Dear colleague,

Your two nitrogen-vacancy centres produce one number, the CHSH value $S$. This letter derives what $S$ alone says about their shared state: at $S=2\sqrt2$ it contains a singlet, and below that value the singlet fidelity obeys an explicit linear bound.

\textbf{Premises.} Alice and Bob hold separate finite-dimensional systems in a joint state $\rho$, the same in each trial. Each side chooses between two measurements with outcomes $\pm1$. A local ancilla (Naimark's theorem) makes the measurements projective, so the observables $A_0,A_1,B_0,B_1$ are Hermitian with square $1$, and each $A_i$ commutes with each $B_j$. No spin Hamiltonian or readout axis is used. Define
\begin{equation}
W=A_0(B_0+B_1)+A_1(B_0-B_1),\qquad S=\mathrm{tr}(\rho W).
\end{equation}
``Singlet'' means the singlet up to local unitaries, that is, any maximally entangled two-qubit state. The extractable fidelity $F$ is the largest overlap with such a state that local channels, one on each side, can reach from $\rho$.

\textbf{1. The maximal value.} Expanding the squares and using $(B_0+B_1)^2+(B_0-B_1)^2=4$ gives
\begin{equation}
2\sqrt2-W=\frac1{\sqrt2}\left[\Big(A_0-\frac{B_0+B_1}{\sqrt2}\Big)^2+\Big(A_1-\frac{B_0-B_1}{\sqrt2}\Big)^2\right].
\end{equation}
The right side is positive, so $S\le2\sqrt2$. Let $S=2\sqrt2$ and let $|\psi\rangle$ be a purification of $\rho$, with the purifying system a spectator. Both squares then have zero expectation, hence
\begin{equation}
A_0|\psi\rangle=\frac{B_0+B_1}{\sqrt2}|\psi\rangle,\qquad A_1|\psi\rangle=\frac{B_0-B_1}{\sqrt2}|\psi\rangle .
\end{equation}
Since Alice's operators commute with Bob's,
\begin{equation}
(A_0A_1+A_1A_0)|\psi\rangle=\tfrac12\big[(B_0-B_1)(B_0+B_1)+(B_0+B_1)(B_0-B_1)\big]|\psi\rangle=(B_0^2-B_1^2)|\psi\rangle=0 .
\end{equation}
Applying the first relation twice gives $\frac12(B_0+B_1)^2|\psi\rangle=A_0^2|\psi\rangle=|\psi\rangle$, so $(B_0B_1+B_1B_0)|\psi\rangle=0$ as well. Both pairs anticommute on the state.

Now let $P_j=(1+(-1)^jA_0)/2$ and $Q_k=(1+(-1)^kB_0)/2$. Each side adds a qubit through the swap isometry, which acts on Alice's side as $\sum_jA_1^jP_j\otimes|j\rangle$ and on Bob's as $\sum_kB_1^kQ_k\otimes|k\rangle$. These are isometries because $A_1^2=B_1^2=1$ and $\sum_jP_j=\sum_kQ_k=1$. The output is
\begin{equation}
\sum_{jk}|v_{jk}\rangle|jk\rangle,\qquad |v_{jk}\rangle=A_1^jP_jB_1^kQ_k|\psi\rangle .
\end{equation}
Anticommutation on the state gives $A_1P_1|\psi\rangle=P_0A_1|\psi\rangle$ and $B_1Q_1|\psi\rangle=Q_0B_1|\psi\rangle$. Write $|v\rangle=P_0Q_0|\psi\rangle$ and $\kappa=\sqrt2-1$. Because $P_0A_0=P_0$ and $Q_0B_0=Q_0$, the relation for $A_0$ gives $|v\rangle=(|v\rangle+P_0Q_0B_1|\psi\rangle)/\sqrt2$, so
\begin{align}
|v_{01}\rangle&=P_0Q_0B_1|\psi\rangle=\kappa|v\rangle,\\
|v_{10}\rangle&=P_0Q_0\frac{B_0-B_1}{\sqrt2}|\psi\rangle=\frac{1-\kappa}{\sqrt2}|v\rangle=\kappa|v\rangle,\\
|v_{11}\rangle&=P_0Q_0\frac{B_1B_0-1}{\sqrt2}|\psi\rangle=-\frac{\kappa+1}{\sqrt2}|v\rangle=-|v\rangle .
\end{align}
The output is therefore
\begin{equation}
|v\rangle\otimes\big(|00\rangle+\kappa|01\rangle+\kappa|10\rangle-|11\rangle\big).
\end{equation}
The coefficient matrix of the two-qubit factor is Hermitian with square $(1+\kappa^2)1$, hence proportional to a unitary. The factor is thus a maximally entangled state, and $|v\rangle$ is the junk. This is the exact self-test.

\textbf{2. Reduction to qubits.} For general $S$, Jordan's lemma splits Alice's finite-dimensional space into blocks of dimension one or two that $A_0$ and $A_1$ both preserve. In a two-dimensional block that does not split further, both observables are traceless, and the frame that bisects their Bloch vectors gives
\begin{equation}
A_{0,1}=\cos a\,X\pm\sin a\,Z,\qquad 0\le a\le\pi/2 .
\end{equation}
A one-dimensional block embeds in a qubit as an eigenvector of $X$ with $a=0$ if the two outcomes agree, or of $Z$ with $a=\pi/2$ if they differ. Bob's blocks have the same form with an angle $b$. Each side measures its block label. With probabilities $p_{jk}$ and two-qubit states $\rho_{jk}$ this leaves $S=\sum_{jk}p_{jk}\,\mathrm{tr}(\rho_{jk}W(a_j,b_k))$, where
\begin{equation}
W(a,b)=2(\cos a\cos b\,XX+\sin a\cos b\,ZX+\cos a\sin b\,XZ-\sin a\sin b\,ZZ).
\end{equation}
Take as target the projector
\begin{equation}
\Phi=\tfrac14\Big[1+\tfrac1{\sqrt2}(XX+XZ+ZX-ZZ)+YY\Big].
\end{equation}
It projects on the eigenvector of $W(\pi/4,\pi/4)$ with eigenvalue $2\sqrt2$, and its one-qubit marginals are $1/2$, so the target is maximally entangled. Alice then applies the dephasing channel
\begin{equation}
\Lambda_a(\rho)=\frac{1+g_a}2\rho+\frac{1-g_a}2\Gamma\rho\,\Gamma,\qquad g_a=(1+\sqrt2)(\sin a+\cos a-1),
\end{equation}
with $\Gamma=X$ for $a\le\pi/4$ and $\Gamma=Z$ for $a>\pi/4$. Here $0\le g_a\le1$. Bob does the same with $b$. Since $\Lambda$ is its own adjoint, the fidelity reached is $\sum_{jk}p_{jk}\,\mathrm{tr}(\rho_{jk}K(a_j,b_k))$ with $K=(\Lambda_a\otimes\Lambda_b)(\Phi)$. It remains to prove, for all angles,
\begin{equation}
K(a,b)\ \ge\ sW(a,b)+\mu,\qquad s=\frac{4+5\sqrt2}{16},\quad \mu=-\frac{1+2\sqrt2}4 .
\end{equation}

Two symmetries shorten the work. Conjugation by a Hadamard gate on Alice's qubit and by $X$ on Bob's leaves $\Phi$ and $b$ unchanged, replaces $a$ by $\pi/2-a$ in $W$, and exchanges the two choices of $\Gamma$ for Alice. Exchange of the parties leaves the problem unchanged. So take $0\le b\le a\le\pi/4$.

\textbf{3. Two $2\times2$ problems.} Set
\begin{equation}
k=4+5\sqrt2,\quad \gamma=1+\sqrt2=1/\kappa,\quad \lambda=2+\sqrt2,\quad \beta=\lambda\gamma^2,\quad \alpha=2k-\beta=3\sqrt2-2,\quad G=g_ag_b .
\end{equation}
The operator $8(K-sW-\mu)$ contains $1$, $YY$, $XX$, $ZX$, $XZ$ and $ZZ$, and all of these commute with $YY$. In the sector $YY=\eta=\pm1$ one has $ZZ=-\eta XX$ and $XZ=\eta ZX$, so the operator becomes $4\gamma+2\eta G+x\,XX+y\,ZX$ with
\begin{equation}
x=\sqrt2(1+\eta G)-k\cos(a-\eta b),\qquad y=\sqrt2(g_a+\eta g_b)-k\sin(a+\eta b).
\end{equation}
$XX$ and $ZX$ anticommute and square to $1$, so the eigenvalues are $4\gamma+2\eta G\pm\sqrt{x^2+y^2}$. As $4\gamma+2\eta G>0$, positivity means $n_1n_2\ge y^2$, where $n_{1,2}=4\gamma+2\eta G\pm x$, or
\begin{equation}
n_1=k[1-\cos(a-\eta b)]+\eta\lambda G,\qquad n_2=k[1+\cos(a-\eta b)]-2\sqrt2+\eta(2-\sqrt2)G .
\end{equation}
Write $u,v$ for the sine and cosine of $(a+b)/2$, $\sigma,\chi$ for those of $(a-b)/2$, and $z=u+v-\chi$. Sum-to-product formulas give
\begin{equation}
g_a+g_b=2\gamma[\chi(u+v)-1],\qquad g_a-g_b=2\gamma\sigma(v-u),\qquad G=\gamma^2(z^2-\sigma^2).
\end{equation}

\textbf{4. Sector $\eta=+1$.} Put $\zeta=z/\chi$ and $\theta=\sigma/\chi$. From $u+v\ge1\ge\chi$ and $G\ge0$ follows $0\le\theta\le\zeta$. From $a\le\pi/4$ follows $(a-b)/2\le\pi/4-(a+b)/2$, so $\chi\ge(u+v)/\sqrt2$ and $\zeta\le\kappa$. Inserting $2uv=(u+v)^2-1$, $(2-\sqrt2)\gamma^2=\lambda$ and $1=\chi^2+\sigma^2$,
\begin{align}
n_1/\chi^2&=\alpha\theta^2+\beta\zeta^2,\\
n_2/\chi^2&=8\gamma+\lambda\zeta^2-(\lambda+2\sqrt2)\theta^2,\\
-y/\chi^2&=k\zeta^2+2(k-\lambda)\zeta-3\sqrt2\,\theta^2 .
\end{align}
Sorting by powers of $\theta$ gives $(n_1n_2-y^2)/\chi^4=\zeta^2f(\zeta)+\theta^2[w(\zeta)-32\theta^2]$ with
\begin{align}
f&=\beta(8\gamma+\lambda\zeta^2)-[k\zeta+2(k-\lambda)]^2,\\
w&=8\alpha\gamma+12\sqrt2(k-\lambda)\zeta+[6\sqrt2k+\alpha\lambda-\beta(\lambda+2\sqrt2)]\zeta^2 .
\end{align}
In $f$ the coefficients of $\zeta$ and $\zeta^2$ are $-4k(k-\lambda)$ and $-16\lambda$, both negative, and $f(\kappa)=0$. Hence $f\ge0$ on $[0,\kappa]$. In the second term $\theta^2\le\zeta^2\le\kappa^2$. Dropping the positive linear term of $w$ leaves $w-32\theta^2\ge8\alpha\gamma+\omega\zeta^2$, where $\omega=6\sqrt2k+\alpha\lambda-\beta(\lambda+2\sqrt2)-32$ has the value $-54.6$. At $\zeta=\kappa$, where this lower bound is smallest, it equals $33.9$. So $n_1n_2\ge y^2$ in this sector.

\textbf{5. Sector $\eta=-1$.} Let $t=\tan(a/2)$ and $r=\tan(b/2)$, so $0\le r\le t\le\tan(\pi/8)=\kappa$, and put $p=t+r$, $m=tr$, $\varepsilon=t-r$. Division by $\cos(a/2)\cos(b/2)$ turns $u,v,\sigma,\chi$ into $p,\,1-m,\,\varepsilon,\,1+m$. Let $\tilde n_1,\tilde n_2,\tilde y$ be $n_1,n_2,y$ divided by $\cos^2(a/2)\cos^2(b/2)$. With $\varepsilon^2=p^2-4m$,
\begin{align}
\tilde n_1&=2k\varepsilon^2+4\alpha m+4\beta m(p-m),\\
\tilde n_2&=8\gamma(1-m)^2-2\sqrt2\,p^2-4\lambda m(1-p+m),\\
\tilde y&=-2\varepsilon B,\qquad B=k-\lambda+\lambda p+(k+\lambda)m .
\end{align}
The estimates needed are these. From $(\kappa-t)(\kappa-r)\ge0$ follows $p\le\kappa+\gamma m$. With $m\le\kappa^2$ this gives $p^2\le\kappa^2+3m$. Also $1-p+m=(1-t)(1-r)\le1$. Therefore
\begin{align}
\tilde n_2&\ge\nu-cm, &\nu&=8\gamma-2\sqrt2\kappa^2, & c&=16\gamma+6\sqrt2+4\lambda,\\
B&\le B_0+B_1m, & B_0&=k-\lambda+\sqrt2, & B_1&=\lambda\gamma+k+\lambda .
\end{align}
Squaring the second line and using $m^2\le\kappa^2m$,
\begin{equation}
4B^2-2k\tilde n_2\le(4B_0^2-2k\nu)+Lm,\qquad L=8B_0B_1+4B_1^2\kappa^2+2kc .
\end{equation}
The bracket equals $-87.8$ and may be dropped. Since $\alpha>0$ and, as shown next, $\tilde n_2\ge0$,
\begin{equation}
\tilde n_1\tilde n_2-\tilde y^2\ge m\big[4\beta(p-m)\tilde n_2-L\varepsilon^2\big].
\end{equation}
Two bounds finish the proof. First, $c/(\gamma^2\nu)=0.554<1$, so $\tilde n_2\ge\nu(1-\gamma^2m)\ge0$. Second, $m\le\kappa r$ gives $\varepsilon\le\kappa-r\le\kappa(1-\gamma^2m)$, while $r(2-t)\ge0$ gives $\varepsilon\le p-m$. The product of these is $\varepsilon^2\le\kappa(1-\gamma^2m)(p-m)$. Together,
\begin{equation}
\tilde n_1\tilde n_2-\tilde y^2\ge m(p-m)(1-\gamma^2m)\,(4\beta\nu-\kappa L)\ge0,
\end{equation}
because $\kappa L/(4\beta\nu)=0.926<1$. The operator inequality holds in both sectors, hence for all angles.

\textbf{6. The fidelity bound.} Averaging $K\ge sW+\mu$ over the blocks gives $F\ge sS+\mu$. This straight line equals $1$ at $S=2\sqrt2$ and $1/2$ at $S^*=(16+14\sqrt2)/17=2.11$, so
\begin{equation}
F\ \ge\ \frac12+\frac12\,\frac{S-S^*}{2\sqrt2-S^*} .
\end{equation}
Local channels keep a separable state separable, and the overlap of a separable state with a maximally entangled two-qubit state is at most its largest squared Schmidt coefficient, $1/2$. The bound therefore certifies extractable entanglement beyond that of any separable state when $S>S^*$.

The lower bound on the fidelity crosses the separable limit $1/2$ at $S^*=2.11$ and climbs to $1$ at the right edge of the figure, which plots $sS+\mu$ against $S$ from 2 to $2\sqrt2$. To the left of $S^*$ the line lies below $1/2$, so there this bound certifies no entanglement.

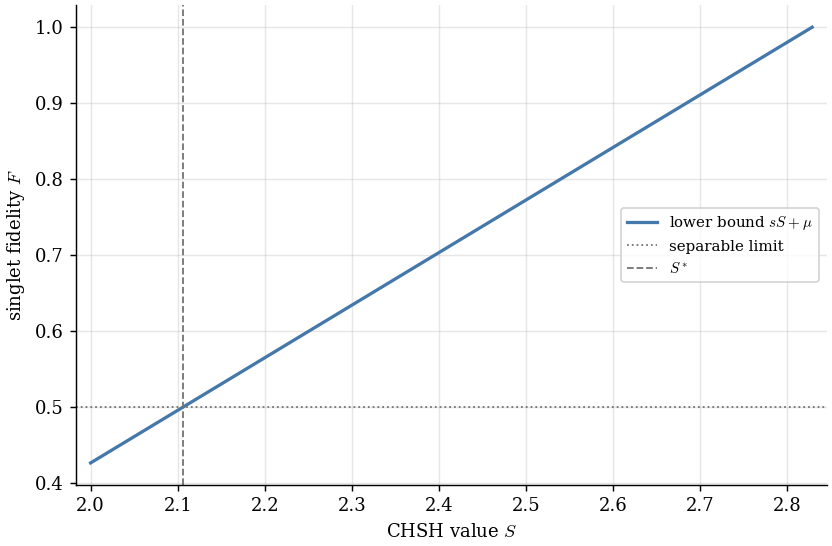

\textbf{7. Your pair.} Take the illustrative value $S=2.4$ for the two nitrogen-vacancy centres, understood as the expectation value under the premises above, with every trial assigned an outcome $\pm1$ on each side. Then
\begin{equation}
F\ \ge\ \frac12+\frac12\,\frac{2.4-2.106}{2.828-2.106}=0.704.
\end{equation}
Local operations can thus extract from the pair a two-qubit state whose singlet fidelity is at least $0.704$. The slope of the bound is $s=0.692$, so raising $S$ by $0.1$ raises the certified fidelity by $0.0692$. To certify a fidelity of $0.9$ by this bound, the pair must reach $S=2.68$.